**On "three electrons, three orbitals": what is being assumed**

Let $a$, $b$, $c$ be real orthonormal orbitals in a row, with $b$ in the middle. In the allyl radical they are the three carbon $2p\pi$ orbitals, orthogonalised; in linear symmetric H₃ they are three orthogonalised $1s$-type orbitals. The premises are these.

1. Each orbital holds one electron, so a state is specified by its spins. The symbol $|s_a s_b s_c\rangle$ stands for the Slater determinant with the orbitals in the order $a,b,c$. Determinants with different spin labels are orthonormal.
2. The Hamiltonian in this space is
$$H = Q-\alpha\,(P_{ab}+P_{bc}),$$
where $P_{ij}$ interchanges the spins on orbitals $i$ and $j$. The two links share one parameter $\alpha$ because the chain is symmetric. The end-to-end link is set to zero until the last comment.
3. $\alpha<0$.

The sign convention can be read from an isolated pair. Its singlet spin function changes sign under $P$, so the pair energy is a constant plus $\alpha$. Its triplet is unchanged by $P$, so the energy is the same constant minus $\alpha$. Thus $\alpha$ is half of the singlet energy minus the triplet energy, and a negative $\alpha$ favours pairing.

**On "$\alpha$ is the exchange integral": why it can be negative**

Take two orthonormal orbitals. The determinants $|{\uparrow\downarrow}\rangle$ and $|{\downarrow\uparrow}\rangle$ differ in two spin orbitals, so the one-electron operators do not connect them. The electron repulsion connects them with the element $-K$, where
$$K=\iint \frac{e^2}{4\pi\varepsilon_0 r_{12}}\,a(1)b(1)\,a(2)b(2)\,d\tau_1 d\tau_2 .$$
For parallel spins the same $-K$ appears on the diagonal. Both facts are contained in the operator $-KP$. But $K$ is twice the electrostatic self-energy of the charge density $e\,ab$, that is, $K=\varepsilon_0\int|\mathbf F|^2\,d\tau$ with $\mathbf F$ the electric field of this density, hence positive. The bare exchange integral between orthogonal orbitals therefore favours the triplet.

The negative sign comes from ionic configurations. Let the combination $(|a{\uparrow}\,a{\downarrow}|+|b{\uparrow}\,b{\downarrow}|)/\sqrt2$ lie $\Delta>0$ above the covalent singlet and be coupled to it by $2t$. For $|t|\ll\Delta$, second-order perturbation theory lowers the singlet by $4t^2/\Delta$. The triplet has no partner here, since two parallel electrons cannot share an orbital. Measured from a common constant, the singlet is at $K-4t^2/\Delta$ and the triplet at $-K$. Half the difference is
$$\alpha=K-\frac{2t^2}{\Delta},$$
which is negative when $2t^2/\Delta>K$. So $\alpha$ is an effective exchange parameter, and the "covalent" functions below carry this ionic admixture implicitly. Using one such operator for each link of the three-orbital chain is premise 2.

**On "there are two covalent structures": why two, and not three**

Choose the component $M_S=+\tfrac12$. One spin is down, and it can sit in three places:
$$u_1=|{\downarrow\uparrow\uparrow}\rangle,\qquad u_2=|{\uparrow\downarrow\uparrow}\rangle,\qquad u_3=|{\uparrow\uparrow\downarrow}\rangle .$$
The raising operator sends $x_1u_1+x_2u_2+x_3u_3$ to $(x_1+x_2+x_3)\,|{\uparrow\uparrow\uparrow}\rangle$, apart from a factor $\hbar$. A state with $M_S=\tfrac12$ is a doublet exactly when this vanishes, that is, when $x_1+x_2+x_3=0$. One condition on three coefficients leaves two independent doublets.

The structure with a bond $a$–$b$ and a free electron on $c$, and its mirror image, are
$$\phi_1=\frac{u_2-u_1}{\sqrt2},\qquad \phi_2=\frac{u_2-u_3}{\sqrt2}.$$
Each contains a singlet pair and an up spin. A third structure, with a long bond $a$–$c$ and the free electron on $b$, is
$$\phi_3=\frac{u_1-u_3}{\sqrt2}=\phi_2-\phi_1 .$$
It is already contained in the first two, so including it cannot lower the energy.

The two structures are not orthogonal:
$$\langle\phi_1|\phi_2\rangle=\tfrac12 ,$$
because they share the component $u_2$. This overlap arises from the spin functions, although the orbitals themselves are orthogonal.

**On "$E=Q+\alpha/2$ for one structure": where the half comes from**

The bonded pair in $\phi_1$ is a singlet, so $P_{ab}\phi_1=-\phi_1$ and the link $a$–$b$ contributes $+\alpha$. For the other link, write
$$P_{bc}=\tfrac12\left(1+\frac{4\,\mathbf S_b\cdot\mathbf S_c}{\hbar^2}\right),$$
which gives $+1$ for a triplet and $-1$ for a singlet, as it must. In $\phi_1$ the spin function is a product of a singlet on $a,b$ and a spin on $c$. Therefore $\langle\mathbf S_b\cdot\mathbf S_c\rangle=\langle\mathbf S_b\rangle\cdot\langle\mathbf S_c\rangle$, and $\langle\mathbf S_b\rangle=0$ because a singlet singles out no direction. Hence $\langle P_{bc}\rangle=\tfrac12$, this link contributes $-\alpha/2$, and
$$E_1=\langle\phi_1|H|\phi_1\rangle=Q+\alpha-\frac{\alpha}{2}=Q+\frac{\alpha}{2}.$$
The mirror image $\phi_2$ has the same energy. The repulsive half is the cost of placing an uncorrelated spin next to a bonded one.

**On "solving the secular equation": the step written out**

Let the interchanges act on the first structure:
$$P_{ab}\phi_1=-\phi_1,\qquad P_{bc}\phi_1=\frac{u_3-u_1}{\sqrt2}=\phi_1-\phi_2 .$$
The sum is $-\phi_2$. By the mirror symmetry, $(P_{ab}+P_{bc})\phi_2=-\phi_1$. Consequently
$$H\phi_1=Q\phi_1+\alpha\phi_2,\qquad H\phi_2=Q\phi_2+\alpha\phi_1 .$$
Adding and subtracting these equations gives
$$H(\phi_1\pm\phi_2)=(Q\pm\alpha)(\phi_1\pm\phi_2).$$
The doublet energies are therefore $Q+\alpha$ and $Q-\alpha$. Since $\alpha<0$, the ground doublet is the plus combination, with energy $E_0=Q+\alpha$.

The determinant gives the same result. Its elements are
$$H_{11}=H_{22}=Q+\frac{\alpha}{2},\qquad H_{12}=\langle\phi_1|Q\phi_2+\alpha\phi_1\rangle=\frac Q2+\alpha,\qquad S_{12}=\frac12 ,$$
and
$$\begin{vmatrix}H_{11}-E & H_{12}-\tfrac12E\\ H_{12}-\tfrac12E & H_{11}-E\end{vmatrix}
=\tfrac34\,(E-Q-\alpha)(E-Q+\alpha)=0 .$$

*If the overlap is dropped.* With $S_{12}=0$ but the same $H_{11}$ and $H_{12}$, the roots would be $H_{11}\pm H_{12}$, separated by $|Q+2\alpha|$. Adding a constant to the Hamiltonian changes $Q$ and would change this separation, which cannot be right for an energy difference. The correct separation, $2|\alpha|$, does not contain $Q$.

*If the sign of a structure is reversed.* Replacing $\phi_2$ by $-\phi_2$ turns the overlap into $-\tfrac12$, and the ground state is then written as a difference. The state and its energy are unchanged. The words "plus combination" have a meaning once the phases above have been fixed.

*The remaining state.* With $M_S=\tfrac12$ there is also the quartet component $(u_1+u_2+u_3)/\sqrt3$. Every interchange leaves it unchanged, so its energy is $Q-2\alpha$, above both doublets. The ground doublet is thus the ground state of the whole model.

**On "the resonance energy": which difference is meant**

The reference is one structure, at the same geometry and with the same $Q$ and $\alpha$. The resonance energy is
$$E_{\rm res}=E_1-E_0=\left(Q+\frac\alpha2\right)-(Q+\alpha)=-\frac{\alpha}{2}=\frac{|\alpha|}{2}.$$
It is not half of the separation between the two doublets, which would be $|\alpha|$. For two orthogonal structures of equal energy, that energy would be the midpoint of the two roots; here the overlap places $E_1$ below the midpoint $Q$.

**On "the central spin density is negative": where the minus sign arises**

The squared norm of $\phi_1+\phi_2$ is $1+1+2\cdot\tfrac12=3$. The normalised ground state is
$$\Psi_0=\frac{\phi_1+\phi_2}{\sqrt3}=\frac{2u_2-u_1-u_3}{\sqrt6}.$$
Define the spin density on orbital $i$ as $\rho_i=2\langle S_{iz}\rangle/\hbar$, the probability of spin up minus that of spin down. Each orbital holds one electron, so $\rho_i=1-2p_i$, where $p_i$ is the probability that the down spin is on $i$. The squared coefficients are
$$p_a=\tfrac16,\qquad p_b=\tfrac46,\qquad p_c=\tfrac16,$$
and therefore
$$\rho_a=\tfrac23,\qquad \rho_b=-\tfrac13,\qquad \rho_c=\tfrac23 .$$
The sum is 1, as required for $M_S=\tfrac12$. For $M_S=-\tfrac12$ all three signs reverse; "negative" means opposite to the total spin.

Neither structure alone has negative density: $\phi_1$ gives $(0,0,1)$ and $\phi_2$ gives $(1,0,0)$. Their average has zero on $b$. The missing part is the cross term. With $\sigma_b=2S_{bz}/\hbar$, the shared component $u_2$ gives $\langle\phi_1|\sigma_b|\phi_2\rangle=-\tfrac12$, so
$$\rho_b=\frac{0+0+2\left(-\tfrac12\right)}{3}=-\frac13 .$$
The negative density is thus an interference effect. Both structures contain the arrangement ${\uparrow\downarrow\uparrow}$, and their amplitudes for it add.

A negative spin density does not mean a negative number of electrons. The electron population of $b$ is still 1; a down spin is more probable there than an up spin.

**On "the same holds for linear symmetric H₃": the end-to-end link, with numbers**

Now admit exchange between the end atoms, with parameter $\alpha'$:
$$H'=H-\alpha'P_{ac}.$$
The interchange $P_{ac}$ swaps $u_1$ and $u_3$ and leaves $u_2$ alone. Hence $P_{ac}\phi_1=\phi_2$ and $P_{ac}\phi_2=\phi_1$, so that
$$H'(\phi_1\pm\phi_2)=\left[Q\pm(\alpha-\alpha')\right](\phi_1\pm\phi_2).$$
The eigenvectors are the same as before. For $\alpha<\alpha'$ the plus combination remains the lower doublet, and its spin densities do not depend on either parameter. A single structure has $\langle P_{ac}\rangle=\langle\phi_1|\phi_2\rangle=\tfrac12$, so its energy is $Q+(\alpha-\alpha')/2$. The resonance energy becomes
$$E_{\rm res}=\frac{\alpha'-\alpha}{2}.$$
The quartet, unchanged by all three interchanges, lies at $Q-2\alpha-\alpha'$.

For a model of linear symmetric H₃, take the assumed values $\alpha=$ −2 eV for neighbours and $\alpha'=$ −0.2 eV for the end atoms. Energies relative to $Q$ are:

| State | Expression | Energy / eV |
|---|---|---|
| Ground doublet | $\alpha-\alpha'$ | −1.80 |
| One structure | $(\alpha-\alpha')/2$ | −0.900 |
| Upper doublet | $\alpha'-\alpha$ | 1.80 |
| Quartet | $-2\alpha-\alpha'$ | 4.20 |

The resonance energy is 0.900 eV. With $\alpha'=0$ it would be $|\alpha|/2=$ 1 eV. The end-to-end link reduces it because a negative $\alpha'$ favours a singlet of the end spins, whereas the ground state, unchanged by $P_{ac}$, couples them to a triplet.

Compared with one structure, the plus combination lies lower as long as $\alpha'>\alpha$, and the gap between them, the resonance energy, shrinks as $\alpha'$ becomes more negative. The plot shows this for energies relative to $Q$, with $\alpha$ held at −2 eV. At $\alpha'=\alpha$ the two doublets cross, and for still more negative $\alpha'$ the minus combination is the lower one, while the quartet stays above both throughout the range shown.

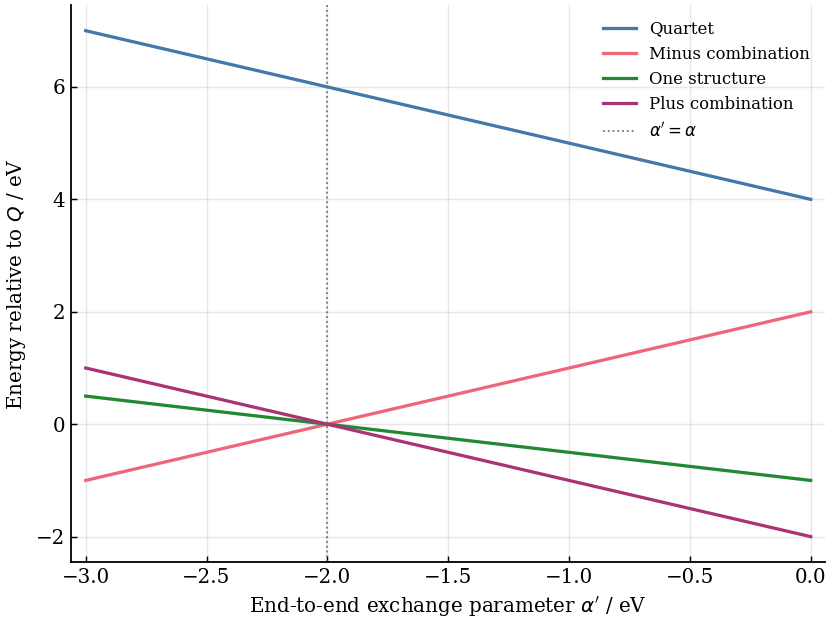

Diagonalising the full eight-state spin Hamiltonian for these parameters and taking the ground component with $M_S=\tfrac12$ gives spin densities of 0.667, -0.333 and 0.667 on the three atoms, the decimal forms of $\tfrac23$, $-\tfrac13$ and $\tfrac23$. The energies belong to the model with its assumed parameters; the spin densities follow from its symmetry together with $\alpha<0$ and $\alpha<\alpha'$.